## Premises and conventions

I consider a particle on a two-dimensional lattice with $N$ orbitals per cell, and I make three assumptions.

1. The Bloch Hamiltonian $H(\mathbf k)$ is an $N\times N$ Hermitian matrix that depends smoothly on $\mathbf k$.
2. Bloch phases are attached to lattice vectors, so that $H(\mathbf k+\mathbf G)=H(\mathbf k)$ for every reciprocal lattice vector $\mathbf G$. The wave vector then lives on the Brillouin torus $T$, which I orient by $(k_x,k_y)$.
3. The band under study is nondegenerate at every $\mathbf k$.

By premise 3, a small counterclockwise contour in the complex energy plane encloses this band's eigenvalue and no other, for all $\mathbf k$ near a given point. The band projector

$$P(\mathbf k)=\frac{1}{2\pi i}\oint\frac{dz}{z-H(\mathbf k)}$$

is therefore smooth, and it is periodic by premise 2.

By a *gauge* on a region I mean a smooth choice of normalized eigenvector $|u(\mathbf k)\rangle$ there, with $P=|u\rangle\langle u|$. A gauge exists near any point $\mathbf k_0$: I apply $P(\mathbf k)$ to an eigenvector at $\mathbf k_0$ and normalize the result, which is nonzero nearby by continuity. My question is whether a gauge exists on all of $T$.

I fix the signs of the Berry connection, the curvature and the Chern number by

$$\mathbf A=i\langle u|\nabla_{\mathbf k}u\rangle,\qquad \Omega=\partial_xA_y-\partial_yA_x,\qquad C=\frac1{2\pi}\int_T\Omega\,d^2k, \tag{1}$$

where $\partial_x=\partial/\partial k_x$ and $\partial_y=\partial/\partial k_y$. Loop integrals run counterclockwise.

## The curvature is defined on the whole torus

Differentiating $\langle u|u\rangle=1$ shows that $\mathbf A$ is real. Two gauges differ by a phase, and substitution in (1) gives

$$|u'\rangle=e^{-i\theta}|u\rangle\quad\Longrightarrow\quad \mathbf A'=\mathbf A+\nabla\theta . \tag{2}$$

To express $\Omega$ without a gauge, I insert $\partial P=|\partial u\rangle\langle u|+|u\rangle\langle\partial u|$ into a trace:

$$\mathrm{Tr}\,(P\,\partial_xP\,\partial_yP)=\langle\partial_xu|\partial_yu\rangle-A_xA_y .$$

The last term is symmetric in $x$ and $y$ and drops out on antisymmetrizing, so

$$\Omega=i\left(\langle\partial_xu|\partial_yu\rangle-\langle\partial_yu|\partial_xu\rangle\right)=i\,\mathrm{Tr}\,\big(P\,[\partial_xP,\partial_yP]\big). \tag{3}$$

Thus $\Omega$ is smooth and periodic, and $C$ is defined whether or not a global gauge exists. Under a change of coordinates, (3) acquires the Jacobian determinant, so I may evaluate $C$ in any coordinates of the same orientation.

## A gauge built from one component

I pick a $\mathbf k$-independent vector $|g\rangle$, for instance one orbital, and define

$$|u^g\rangle=\frac{P|g\rangle}{\lVert P|g\rangle\rVert}. \tag{4}$$

In this gauge the component $\langle g|u^g\rangle$ is real and positive. The vector (4) is smooth and periodic wherever $\lVert P|g\rangle\rVert=|\langle g|u\rangle|$ is nonzero.

I require this component to vanish at no more than finitely many points $\mathbf k_j$. Such a $|g\rangle$ exists. The pairs $(\mathbf k,g)$ with $P(\mathbf k)|g\rangle=0$ form a smooth manifold of real dimension $2+2(N-1)=2N$, and the map $(\mathbf k,g)\mapsto g$ sends it into $\mathbb C^N$, of the same dimension. By Sard's theorem almost every $g$ is a regular value. By the inverse function theorem the preimages of a regular value are isolated, and since they form a closed subset of the compact torus they are finite in number.

I surround each $\mathbf k_j$ by a disc $D_j$, small enough that the discs are disjoint and each carries a gauge $|u^j\rangle$, boundary included. On $D_j$ I write the chosen component as

$$f_j=\langle g|u^j\rangle=|f_j|\,e^{i\theta_j}.$$

Since $f_j$ is single valued and nonzero on the boundary $\partial D_j$, its phase changes around it by an integer multiple of $2\pi$. The integer

$$w_j=\frac1{2\pi}\oint_{\partial D_j}\nabla\theta_j\cdot d\mathbf k \tag{5}$$

is the vorticity of the zero. It does not depend on the gauge chosen on the disc, because a phase factor that is smooth throughout a disc has zero winding on its boundary.

Inserting $P=|u^j\rangle\langle u^j|$ in (4) and using (2), I find for $\mathbf k\ne\mathbf k_j$

$$|u^g\rangle=\frac{f_j^*}{|f_j|}\,|u^j\rangle=e^{-i\theta_j}|u^j\rangle,\qquad \mathbf A^g=\mathbf A^j+\nabla\theta_j . \tag{6}$$

The transition phase from the inner gauge to the outer one is therefore $-\theta_j$, minus the phase of the component.

## The Chern theorem

I split the torus into the discs and the remainder $T'$, and apply Stokes' theorem to each piece in a gauge that is smooth on it. For a disc,

$$\int_{D_j}\Omega\,d^2k=\oint_{\partial D_j}\mathbf A^j\cdot d\mathbf k .$$

The torus has no boundary, so the boundary of $T'$ consists of the same circles traversed clockwise:

$$\int_{T'}\Omega\,d^2k=-\sum_j\oint_{\partial D_j}\mathbf A^g\cdot d\mathbf k .$$

Adding the pieces and using (5) and (6), I obtain

$$\boxed{\,C=\frac1{2\pi}\sum_j\oint_{\partial D_j}(\mathbf A^j-\mathbf A^g)\cdot d\mathbf k=-\sum_j w_j\in\mathbb Z\,} \tag{7}$$

The Chern number is the total winding of the transition phases $-\theta_j$. With the convention (1), it is minus the net vorticity of the zeros of $\langle g|u\rangle$. The left side of (7) makes no reference to $|g\rangle$, so every component with finitely many zeros has the same net vorticity. If $C\neq0$, every fixed component vanishes somewhere, since a component without zeros would leave the sum empty.

## The obstruction and its converse

If a gauge exists on all of $T$, Stokes' theorem on a surface without boundary gives $C=0$. A nonzero $C$ therefore forbids a smooth periodic gauge.

For the converse I construct a gauge by parallel transport. I write $\mathbf k=s_1\mathbf G_1+s_2\mathbf G_2$ with a positively oriented reciprocal basis, and along either coordinate $s$ I solve

$$\partial_s|u\rangle=L|u\rangle,\qquad L=[\partial_sP,P].$$

The matrix $L$ is anti-Hermitian, so the norm is conserved. Differentiating $P^2=P$ gives $P(\partial_sP)P=0$, from which $[L,P]=\partial_sP$ and $PLP=0$. The first relation makes $P|u\rangle$ obey the same linear equation as $|u\rangle$, so a vector that starts in the band stays in it. The second makes the connection vanish along the path.

Transport along $s_2=0$ gives $|u(s_1+1,0)\rangle=e^{i\gamma}|u(s_1,0)\rangle$ with a constant $\gamma$. Multiplying by $e^{-i\gamma s_1}$ makes this vector periodic. From each of its values I then transport along $s_2$. The result is smooth in both variables, is periodic in $s_1$, has $A_2=0$, and obeys

$$|u(s_1,s_2+1)\rangle=e^{i\lambda(s_1)}|u(s_1,s_2)\rangle$$

with a smooth real function $\lambda$. By (2), $A_1(s_1,1)-A_1(s_1,0)=-\lambda'(s_1)$, and so

$$2\pi C=-\int_0^1\!ds_1\int_0^1\!ds_2\;\partial_2A_1=\lambda(1)-\lambda(0).$$

The difference $\lambda(s_1+1)-\lambda(s_1)$ is continuous and a multiple of $2\pi$, so it equals $2\pi C$ for all $s_1$. If $C=0$, then $\lambda$ is periodic, and $e^{-i\lambda(s_1)s_2}|u(s_1,s_2)\rangle$ is smooth and periodic in both variables. **Under premises 1–3, a smooth periodic gauge exists if and only if $C=0$.**

## How the integer changes

Let $H$ depend smoothly on a further parameter. On any interval where premise 3 holds, $P$ and its derivatives are continuous in that parameter, and by (3) so is $C$. A continuous integer is constant. Hence $C$ can change only where the band touches another one.

To find the size of the change I specialize to two bands,

$$H=d_0+\mathbf d\cdot\boldsymbol\sigma,\qquad h=d_x+id_y,\qquad d=|\mathbf d|,$$

with Pauli matrices $\boldsymbol\sigma$ acting on orbitals $A$ and $B$. The energies are $d_0\pm d$. The lower band has $P=(1-\mathbf n\cdot\boldsymbol\sigma)/2$ with $\mathbf n=\mathbf d/d$. The Pauli algebra gives $[\partial_xP,\partial_yP]=\tfrac i2(\partial_x\mathbf n\times\partial_y\mathbf n)\cdot\boldsymbol\sigma$, so (3) becomes

$$\Omega=\tfrac12\,\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n)=\frac{\mathbf d\cdot(\partial_x\mathbf d\times\partial_y\mathbf d)}{2d^3}. \tag{8}$$

Choosing $|g\rangle$ as orbital $A$ or orbital $B$ in (4) gives

$$|u^A\rangle=\frac{1}{\sqrt{2d(d-d_z)}}\begin{pmatrix}d-d_z\\-h\end{pmatrix},\qquad |u^B\rangle=\frac{1}{\sqrt{2d(d+d_z)}}\begin{pmatrix}-h^*\\d+d_z\end{pmatrix}. \tag{9}$$

I assume that $h$ has finitely many zeros $\mathbf k_j$. I call $m_j=d_z(\mathbf k_j)$ the mass at such a point and $\nu_j$ the winding number of $h$ around it. The gap there is $2|m_j|$, and at all other points it is positive because $h\ne0$.

The weight of orbital $A$ is $(1-n_z)/2$, which vanishes at those $\mathbf k_j$ with $m_j>0$. Near such a point $|u^B\rangle$ is smooth, and its $A$ component is a positive multiple of $-h^*$. Complex conjugation reverses the winding, so $w_j=-\nu_j$.

The weight of orbital $B$ is $(1+n_z)/2$, which vanishes at those $\mathbf k_j$ with $m_j<0$. There $|u^A\rangle$ is smooth, and its $B$ component is a positive multiple of $-h$, so $w_j=+\nu_j$. Applying (7) to each choice and averaging the two results, I get

$$C=\sum_{m_j>0}\nu_j=-\sum_{m_j<0}\nu_j=\frac12\sum_j\nu_j\,\mathrm{sgn}\,m_j . \tag{10}$$

A *Dirac point* is a zero of $h$ at which $J=\det\,[\partial(d_x,d_y)/\partial(k_x,k_y)]$ is nonzero. The linearized map sends a small circle to an ellipse around the origin, traversed once in the sense given by the sign of $J$. Hence $\nu_j=\mathrm{sgn}\,J_j$.

Now I vary $d_z$ at fixed $h$. When the mass of one Dirac point passes from negative to positive, (10) gives

$$\Delta C=\mathrm{sgn}\,J_j=\pm1 . \tag{11}$$

Simultaneous sign changes add. The unit step rests on $J_j\ne0$: for a zero of the form $h\propto(q_x+iq_y)^2$, with $\mathbf q=\mathbf k-\mathbf k_j$, the winding is $\nu_j=2$ and (10) gives a step of 2.

## The Haldane model

I take a honeycomb lattice with primitive vectors $\mathbf a_1=a(1,0)$ and $\mathbf a_2=a(1/2,\sqrt3/2)$, and use the coordinates $\kappa_i=\mathbf k\cdot\mathbf a_i$. Their Jacobian $\sqrt3a^2/2$ is positive, so they preserve the orientation.

The $B$ site of cell $\mathbf R$ is coupled by a real hopping $t_1\ne0$ to the $A$ sites of cells $\mathbf R$, $\mathbf R+\mathbf a_1$ and $\mathbf R+\mathbf a_2$. The on-site energies are $+M$ on $A$ and $-M$ on $B$. Second neighbours are coupled with magnitude $t_2$ and phase $\pm\phi$. With $\mathbf b$ running over $\mathbf a_1$, $\mathbf a_2-\mathbf a_1$ and $-\mathbf a_2$, I fix the sense of this phase by

$$H_{AA}=M+2t_2\sum_{\mathbf b}\cos(\mathbf k\cdot\mathbf b-\phi),\qquad H_{BB}=-M+2t_2\sum_{\mathbf b}\cos(\mathbf k\cdot\mathbf b+\phi).$$

The half sum $d_0$ does not enter $P$. The off-diagonal element $h=H_{BA}$ and the half difference $d_z$ are

$$h=t_1\left(1+e^{i\kappa_1}+e^{i\kappa_2}\right),$$

$$d_z=M+2t_2\sin\phi\,\big[\sin\kappa_1+\sin(\kappa_2-\kappa_1)-\sin\kappa_2\big].$$

The imaginary part of $h$ vanishes for $\kappa_2=\kappa_1+\pi$ or $\kappa_2=-\kappa_1$, modulo $2\pi$. The first choice gives $h=t_1\neq0$, and the second gives $h=t_1(1+2\cos\kappa_1)$. There are thus two zeros,

$$K=\left(\tfrac{2\pi}3,-\tfrac{2\pi}3\right),\qquad K'=\left(-\tfrac{2\pi}3,\tfrac{2\pi}3\right).$$

In these coordinates $J=t_1^2\sin(\kappa_2-\kappa_1)$, which is $+\sqrt3t_1^2/2$ at $K$ and $-\sqrt3t_1^2/2$ at $K'$. Both are Dirac points, with $\nu_K=+1$ and $\nu_{K'}=-1$. The bracket in $d_z$ equals $+3\sqrt3/2$ at $K$ and $-3\sqrt3/2$ at $K'$, so

$$m_K=M+M_c,\qquad m_{K'}=M-M_c,\qquad M_c=3\sqrt3\,t_2\sin\phi .$$

Equation (10) gives, for the lower band,

$$C=\tfrac12\big[\mathrm{sgn}(M+M_c)-\mathrm{sgn}(M-M_c)\big]. \tag{12}$$

For $M_c>0$ this is $C=1$ when $|M|<M_c$ and $C=0$ when $|M|>M_c$.

## Numerical illustration

I assume the model parameters $t_1=$ 1 eV, $t_2=$ 0.2 eV and $\phi=\pi/2$, which give $M_c=$ 1.039 eV. I compare two assumed values, $M=$ 0.5 eV (below the transition) and $M=$ 1.5 eV (above it).

For each I compute the two sides of (7) independently. The vorticities of the $A$ component come from integrating (5) around circles of radius 0.5 in the $(\kappa_1,\kappa_2)$ plane. The value $C_{\rm grid}$ comes from integrating the curvature (8) by the trapezoidal rule on a uniform $26\times26$ grid over the torus.

| $M$ (eV) | $m_K$ (eV) | $m_{K'}$ (eV) | $w$ at $K$ | $w$ at $K'$ | $-\sum_jw_j$ | $C_{\rm grid}$ |
|---|---|---|---|---|---|---|
| 0.5 | 1.54 | −0.539 | -1.000 | no zero | 1 | 1.0000 |
| 1.5 | 2.54 | 0.461 | -1.000 | 1.000 | 0 | −3.2 × 10⁻⁷ |

In both rows the grid integral differs from the integer given by (7) and (12) by less than 0.001.

For $|M|<M_c$ the $A$ component has a single zero, at $K$. The $B$ component has its single zero at $K'$, with vorticity -1.000. Changing the component moves the zero and leaves the net vorticity unchanged, and no smooth periodic gauge exists.

At $M=M_c$ the gap closes at $K'$, and $C$ steps by $\mathrm{sgn}\,J_{K'}=-1$, as (11) requires. Above $M_c$ the $A$ component has a second zero whose vorticity cancels that of the first. The $B$ component then has no zero, so $|u^B\rangle$ in (9) is a smooth periodic gauge on the whole Brillouin torus.

The plot below shows the weight $(1-n_z)/2$ of orbital $A$ in the lower band along the line $\kappa_2=-\kappa_1$ through $K'$ and $K$, for $t_1=$ 1 eV, $t_2=$ 0.2 eV and $\phi=\pi/2$. For $M=$ 0.5 eV the weight is 0 at $K$ and 1 at $K'$, where the $B$ component vanishes, so each component has a zero. For $M=$ 1.5 eV it is 0 at both points and never reaches 1, which leaves the $B$ component nonzero.

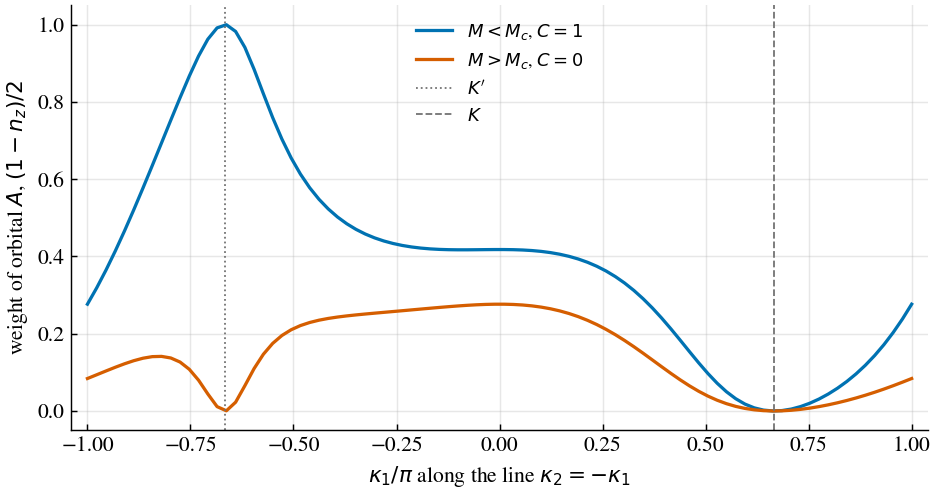

